# Three hybrids, three peaks

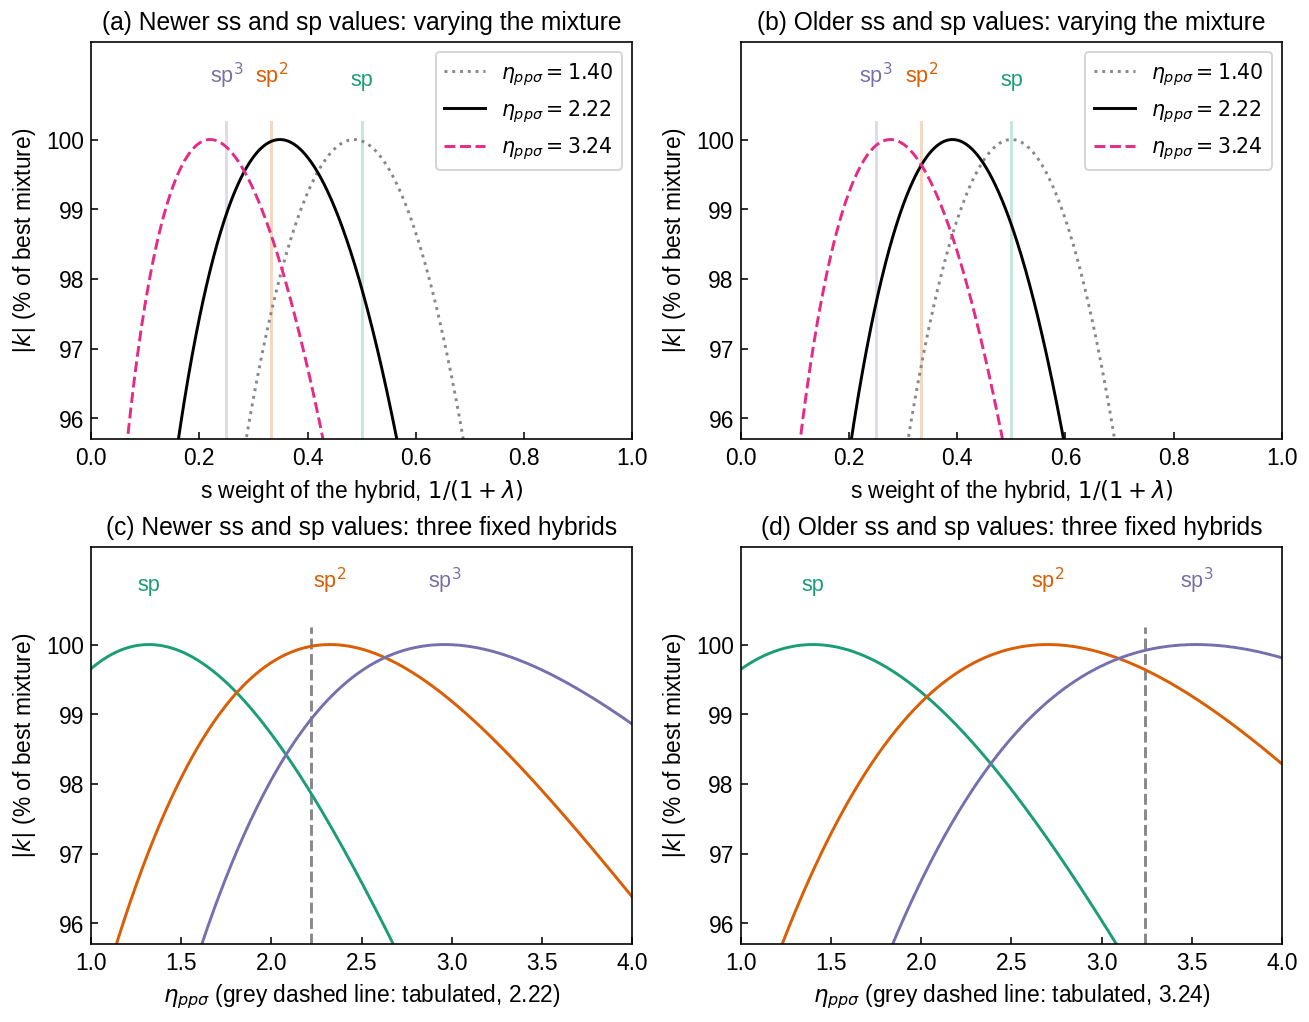

Tight-binding model, Harrison's parameters: two like atoms, one hybrid on each, facing along the bond. The coupling is $k\,\hbar^2/(md^2)$ at bond length $d$. Each hybrid has p-to-s weight $\lambda$: 1 for sp, 2 for sp², 3 for sp³. In the lower panels I vary only the p–p strength $\eta_{pp\sigma}$.

Each hybrid gets its own stretch where it couples most strongly, in the order sp, sp², sp³. But going from (c) to (d), the green peak hardly moves, while the purple one moves a long way. Why?

## Testing a balance

Tilting the mixture towards p gains p–p coupling and loses s–s. The mixed s–p term is largest at equal weights, so it resists any tilt. Setting the derivative of $|k|$ with respect to the mixing angle to zero puts each peak at

$$\eta_{pp\sigma}=|\eta_{ss\sigma}|+\eta_{sp\sigma}\left(\sqrt{\lambda}-\frac{1}{\sqrt{\lambda}}\right)$$

For sp the bracket is zero: its peak ignores the s–p strength altogether. For sp³ it is 1.155.

From the newer to the older set, $|\eta_{ss\sigma}|$ rises from 1.32 to 1.40 and $\eta_{sp\sigma}$ from 1.42 to 1.84. Predicted shifts:

- sp: $0.08$
- sp²: $0.08+0.707\times0.42=0.38$
- sp³: $0.08+1.155\times0.42=0.57$

Ruler on the purple peaks: a little over half a unit. It fits.

## Which one to pick?

Follow the grey dashed lines, the tabulated p–p strengths, up to the highest curve. The winner in (c) is not the winner in (d). The older set's stronger s–p coupling pushes the sp²/sp³ crossing to the right, but its p–p value has moved further still, past the crossing.

The prize is small. In (c) the top two curves differ by about 1% at the dashed line. Since coupling goes as $1/d^2$, shortening the runner-up's bond by about 0.5% would level them. This ranking is for equal bond lengths only.